How much does sputtering change the logarithmic dose law for an ion-modified layer?

I am modelling the modification step of an atomic layer etch in which silicon is nitrided by N⁺ ions of 500 eV. I let the ions stop in a Gaussian with projected range Rp and straggle s, and I call a plane modified once its nitrogen concentration reaches a threshold Nc. For a fluence F above Fc = √(2π) s Nc, the deepest modified plane then lies at

x₀ = Rp + s √(2 ln(F/Fc)).

This leaves out sputtering. At which step of the derivation does that assumption come in, and what is the first correction when it is dropped? I cannot even decide on the sign: sputtering takes modified material away, but it also lets later ions reach planes that were out of range at the start. How large is the effect for my case?

Answer

Both signs occur, because a moving surface gives you two different depths. Suppose the ions sputter away a thickness h. To first order in h, the deepest modified plane lies at x₀ − h/2 below the new surface and at x₀ + h/2 below the original one. For the model with assumed parameters in section 5, the shift is about a tenth of x₀ at a fluence of 1 × 10¹⁶ cm⁻², and the relative change in the slope of depth against fluence is several times larger.

1. Where the assumption enters

The dose law rests on five premises.

(a) Ions arrive uniformly and at normal incidence on a flat solid that contains no nitrogen at the start. Each ion carries one N atom, and F counts incident ions per unit area.

(b) An ion stops at a depth x below the surface it meets, with the probability density

g(x) = exp[−(x − Rp)²/(2s²)] / (√(2π) s).

Rp and s do not change with fluence. The Gaussian is normalised on the whole line, and its part at x < 0 is counted as ions that the solid does not retain.

(c) Nitrogen stays in the plane where it stopped, whatever its concentration. It does not diffuse, later ions do not displace it, and it adds no volume.

(d) A plane is modified when its nitrogen concentration N is at least Nc.

(e) The surface does not move.

I keep (a) to (d) throughout and drop (e). Let z be the depth below the original surface and x the depth below the present one. Once a thickness h has been removed, z = x + h. By (c), a given plane of the solid keeps its value of z, so z is the coordinate in which the contributions of successive ions can be added.

The ions that arrive between the fluences F′ and F′ + dF′ find the surface at z = h(F′). They add g(z − h(F′)) dF′ to the concentration in the plane z. A plane that survives to the end was inside the solid during the whole exposure, so it collects all of these contributions:

N = ∫₀^F g(z − h(F′)) dF′.   (1)

Premise (e) enters here. It sets h(F′) = 0, the integrand no longer depends on F′, and the integral becomes a product:

N = F g(x).

The profile then has a fixed shape, and the fluence merely scales its height. Its peak, F/(√(2π) s), reaches Nc at F = Fc. For larger F, the condition F g(x) = Nc reads exp[−(x − Rp)²/(2s²)] = Fc/F, and its deeper root is

x₀ = Rp + s u₀,   u₀ = √(2 ln(F/Fc)).   (2)

The logarithm therefore comes from inverting a Gaussian whose height is proportional to F and whose position is fixed. Dropping (e) changes both of these properties.

2. The profile under a receding surface

Replace (e) by the following premise.

(e′) Each incident ion removes on average Y silicon atoms, with Y constant. The nitrogen contained in the removed slab leaves with it.

With n silicon atoms per unit volume, the thickness removed is

h = YF/n.   (3)

In (1), change the variable to y = h − YF′/n, the thickness removed after a given ion has arrived. The argument of g becomes x + y, and y runs between 0 and h:

N(x) = (F/h) ∫₀^h g(x + y) dy.   (4)

The new profile is the old one averaged over a window of width h that extends from x into the solid.

This already settles the signs. For x ≥ x₀ the function g falls with depth, so (4) gives N(x) < F g(x) ≤ Nc. The deepest modified plane, which I call xₘ, must then lie above x₀. Next take x = x₀ − h, and suppose that h ≤ 2s u₀ and h < x₀. The whole window now lies in the interval where F g ≥ Nc, so N exceeds Nc there and xₘ > x₀ − h. With zₘ = xₘ + h for the same plane measured from the original surface,

xₘ < x₀ < zₘ.

To evaluate (4), define the standard Gaussian and its upper tail,

φ(u) = exp(−u²/2)/√(2π),   Q(u) = ½ erfc(u/√2),

for which dQ/du = −φ. Introduce the pure numbers

u = (x − Rp)/s,   δ = h/s,   κ = Y Nc/n.

The last two are linked by δ = √(2π) κ F/Fc. Since F/h = n/Y, the profile is

N = (n/Y) [Q(u) − Q(u + δ)],   (5)

and the edges of the modified layer satisfy

Q(u) − Q(u + δ) = κ.   (6)

From (4), the gradient of the profile is (n/Y)[g(x + h) − g(x)]. It is positive for x < Rp − h/2 and negative for x > Rp − h/2, and the profile is symmetric about this single maximum. When the maximum exceeds Nc, equation (6) has two roots. Write v = u + δ/2 for the positive distance of the deeper root from the maximum, in units of s. The deep edge is then at

xₘ = Rp − h/2 + s v,   (7)

and the shallow edge is at Rp − h/2 − s v. If the latter is zero or negative, the modified layer extends up to the surface. I will call (7), with v taken from a numerical solution of (6), the full solution.

3. The first correction

Expand in h at fixed F, which amounts to expanding in the yield Y. Centre the window by setting ξ = x + h/2 and t = y − h/2, so that t runs from −h/2 to h/2. In the Taylor series of g(ξ + t), the odd powers of t average to zero, and t² averages to h²/12. Equation (4) becomes

N = F [g(ξ) + (h²/24) g″(ξ) + O(h⁴)].   (8)

At the deep edge, N equals Nc, and Nc equals F g(x₀) by the definition of x₀. Put ξ = x₀ + η and keep the leading terms:

g′(x₀) η + (h²/24) g″(x₀) = 0.

Provided that g′(x₀) ≠ 0, this gives η = −h² g″(x₀)/(24 g′(x₀)). The centred average is an even function of h, so η has no term in h or h³. Going back to x = ξ − h/2,

xₘ = x₀ − h/2 − (h²/24) g″(x₀)/g′(x₀) + O(h⁴).   (9)

For the Gaussian, g′(x₀) = −(u₀/s) g(x₀) and g″(x₀) = [(u₀² − 1)/s²] g(x₀). The corrected dose law is therefore

xₘ = Rp + s u₀ − h/2 + h² (u₀² − 1)/(24 s u₀) + O(h⁴).   (10)

Through first order, with h taken from (3), the two depths are

xₘ ≈ Rp + s √(2 ln(F/Fc)) − YF/(2n),

zₘ ≈ Rp + s √(2 ln(F/Fc)) + YF/(2n).

The factor ½ has a direct meaning. The first ion has the whole thickness h removed after its arrival, and the last ion has none. On average the nitrogen has come closer to the surface by h/2. Seen from the original surface, the same ions were launched from a plane that lay on average h/2 deeper.

The steps leading to (9) used a smooth g with a nonzero slope at x₀ and no other property of the Gaussian. The first correction thus has the same form for any such stopping profile, and it contains none of Rp, s and Nc. The shape of the profile first appears in the term in h². For the Gaussian, the magnitude of that term divided by that of the first correction is

δ |u₀² − 1| / (12 u₀).

Equation (10) holds under premises (a) to (d) and (e′), for δ → 0 at a fixed F > Fc. The ratio above diverges at both ends of the fluence range: near Fc, where u₀ tends to zero, and at large F, where δ grows in proportion to F. These two ends have to be treated with (6) itself.

4. The threshold, the slope and the ceiling

Modification begins when the maximum of (5) reaches Nc. For h < 2Rp the maximum lies inside the solid, at u = −δ/2, and the condition is

erf(δ/(2√2)) = κ.

The left side expands as (δ/√(2π)) (1 − δ²/24 + …). Insert δ = √(2π) κ F/Fc and solve for the fluence. To lowest order in κ, the onset moves from Fc to

F = Fc (1 + πκ²/12 + …).   (11)

There is no term linear in κ. By (8), sputtering shifts the profile at first order and lowers its peak at second order, and a shift does not affect the onset.

Above the onset, differentiate (6) along the deep edge at fixed κ:

−φ(u) du + φ(u + δ) (du + dδ) = 0.

The ratio φ(u)/φ(u + δ) is exp(uδ + δ²/2) = exp(δv), so du/dδ = 1/[exp(δv) − 1]. Because δ is proportional to F, the depths gained per unit of ln F are

F dxₘ/dF = h/[exp(δv) − 1],   F dzₘ/dF = h + F dxₘ/dF.   (12)

The uncorrected law (2) gives s/u₀ for both. To first order in h, equation (12) gives s/u₀ − h/2 and s/u₀ + h/2, in agreement with (10). The relative correction to the slope is then δu₀/2, whereas the relative correction to the depth is h/(2x₀). The ratio of the first to the second is u₀x₀/s.

Since v is positive, (12) shows that xₘ rises with F at every fluence above the onset. The first-order formula, in contrast, has the slope s/u₀ − h/2, which changes sign at

δu₀ = 2.   (13)

The maximum that it predicts there is a product of the truncation. From that fluence on, the first-order formula gives the wrong trend.

Although xₘ keeps rising, it is bounded. As F → ∞, the term Q(u + δ) in (6) tends to zero, and xₘ approaches the ceiling

x∞ = Rp + s u∞,   where Q(u∞) = κ.   (14)

This lies inside the solid if κ < Q(−Rp/s). The profile has become stationary in the frame of the surface: a plane gathers nitrogen as the surface approaches it, and it crosses the threshold at the fixed distance x∞. Meanwhile zₘ approaches x∞ + YF/n and grows linearly with fluence. Neither depth follows the logarithmic law in this limit. For κ < ½, so that u∞ is positive, the uncorrected depth x₀ passes the ceiling at

F = Fc exp(u∞²/2).   (15)

Beyond this fluence, (2) predicts a depth below the present surface that the sputtered solid does not reach at any fluence.

5. The size of the correction at 500 eV

I represent silicon under 500 eV N⁺ ions by a model with five assumed, round parameters. The ion energy acts through the first three.

Projected range: Rp = 2.5 nm
Straggle: s = 1.5 nm
Sputter yield: Y = 0.5 Si atoms per ion
Silicon density: n = 5 × 10²² cm⁻³
Threshold: Nc = 1 × 10²² cm⁻³

All of the following numbers are results of this model. The parameters give Fc = 3.76 × 10¹⁵ cm⁻² and κ = 0.10. The fraction of the ions counted as not retained under premise (b) is Q(Rp/s) = 4.8 %.

Take a working fluence of F = 1 × 10¹⁶ cm⁻², which is 2.66 times Fc. Then u₀ = 1.40, and the uncorrected law gives x₀ = 4.598 nm. The sputtered thickness is h = 1.00 nm, so δ = 0.667. The terms of (10) are as follows.

The first correction is −h/2 = −0.500 nm, or 10.9 % of x₀. It brings the depth to 4.098 nm.

The term in h² adds 0.019 nm, which is 3.8 % of the magnitude of the first correction. It brings the depth to 4.117 nm.

The full solution is xₘ = 4.117 nm below the new surface, or zₘ = 5.117 nm below the original one. The uncorrected law thus overstates xₘ by 11.7 % and understates zₘ by 10.1 %. With the first correction included, the remaining error in xₘ is 0.46 %.

The table repeats the comparison over a range of fluences. The last three columns are values of xₘ, and all lengths are in nm.

F (cm⁻²) | h | x₀ | first order | second order | full solution
5.0 × 10¹⁵ | 0.50 | 3.63 | 3.38 | 3.38 | 3.38
1.0 × 10¹⁶ | 1.00 | 4.60 | 4.10 | 4.12 | 4.12
1.5 × 10¹⁶ | 1.50 | 5.00 | 4.25 | 4.31 | 4.31
2.0 × 10¹⁶ | 2.00 | 5.24 | 4.24 | 4.38 | 4.38
3.0 × 10¹⁶ | 3.00 | 5.56 | 4.06 | 4.44 | 4.42

The first-order column turns over, as (13) requires; its maximum lies at F = 1.72 × 10¹⁶ cm⁻². The full solution climbs toward the ceiling (14), which is x∞ = 4.42 nm. By (15), the uncorrected law passes that ceiling at F = 8.55 × 10¹⁵ cm⁻², below the working fluence. The onset of modification is affected far less than the depth: (11) raises it by 0.26 %.

At the working fluence, the uncorrected slope s/u₀ is 1.07 nm per unit of ln F. Its relative first-order correction is δu₀/2 = 47 %, which is 4.3 times the relative correction to the depth. The full slopes (12) are 0.64 nm for xₘ and 1.64 nm for zₘ. A small error in the fluence therefore changes xₘ less, and zₘ more, than the logarithmic law predicts.

The fluence F is varied in the figure, which compares the full solutions xₘ and zₘ with the uncorrected depth x₀ and the first-order results x₀ ∓ h/2, for Y = 0.5 and the other four parameters as assumed above. The two depths lie on either side of x₀: zₘ keeps growing, while xₘ levels off toward the ceiling x∞ = 4.42 nm. The first-order curves follow the full ones closely up to about the working fluence and then fall below them, with x₀ − h/2 turning over at F = 1.72 × 10¹⁶ cm⁻².

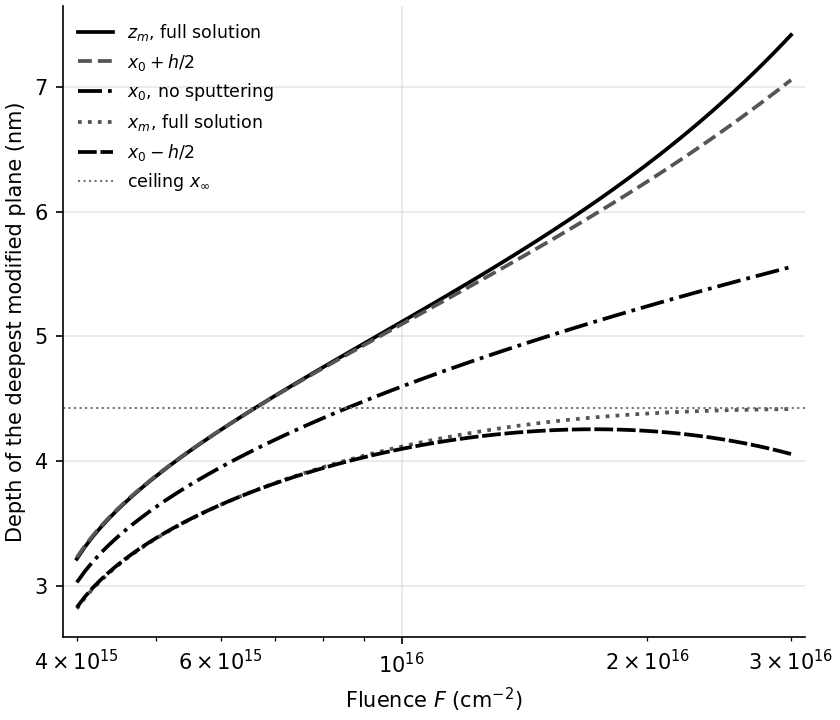

The first correction is proportional to the assumed yield. With the other parameters and the working fluence unchanged, an assumed Y = 0.25 gives h/2 = 0.25 nm and a full solution xₘ = 4.35 nm. An assumed Y = 1 gives h/2 = 1.00 nm and xₘ = 3.67 nm.

6. Which depth counts in an etch cycle

Consider one cycle that starts on nitrogen-free material. Assume that the removal step strips the modified layer down to its deep edge when that layer extends to the surface, and that it does not attack unmodified material. For a layer that extends to the surface, the depth etched in the cycle is then zₘ, which is x₀ + h/2 to first order in h.

Define the synergy S as the etch depth of the cycle, minus what the two steps remove separately, divided by the etch depth of the cycle. The ion step by itself removes h, and the removal step by itself removes nothing. Hence

S = (zₘ − h)/zₘ = xₘ/(xₘ + h) = 1 − h/x₀ + O(h²).   (16)

At the working fluence, the full solution gives S = 80.5 %.

The removal step requires the shallow edge to have reached the surface. This happens at the fluence Fs for which (6) holds at x = 0:

Q(−Rp/s) − Q(−Rp/s + δ) = κ.

In the model, Fs = 9.31 × 10¹⁵ cm⁻², so the working fluence meets the requirement. At Fs the shallow edge gives s v = Rp − h/2. Equation (7) then yields xₘ = 2Rp − h and zₘ = 2Rp, and the synergy is S = 1 − h/(2Rp), with h = 0.931 nm.

To see what a larger fluence does, use exp(δv) − 1 > δv in (12), which gives F dxₘ/dF < s/v. At Fs the model has s/v = 1.11 nm, less than xₘ = 4.07 nm. Both v and xₘ increase with F, so F dxₘ/dF stays below xₘ at all larger fluences. The depth xₘ then grows more slowly than in proportion to F, while h grows in proportion to F, and by (16) the synergy falls. The highest synergy that this model cycle can reach is therefore its value at Fs, which is 81.4 %.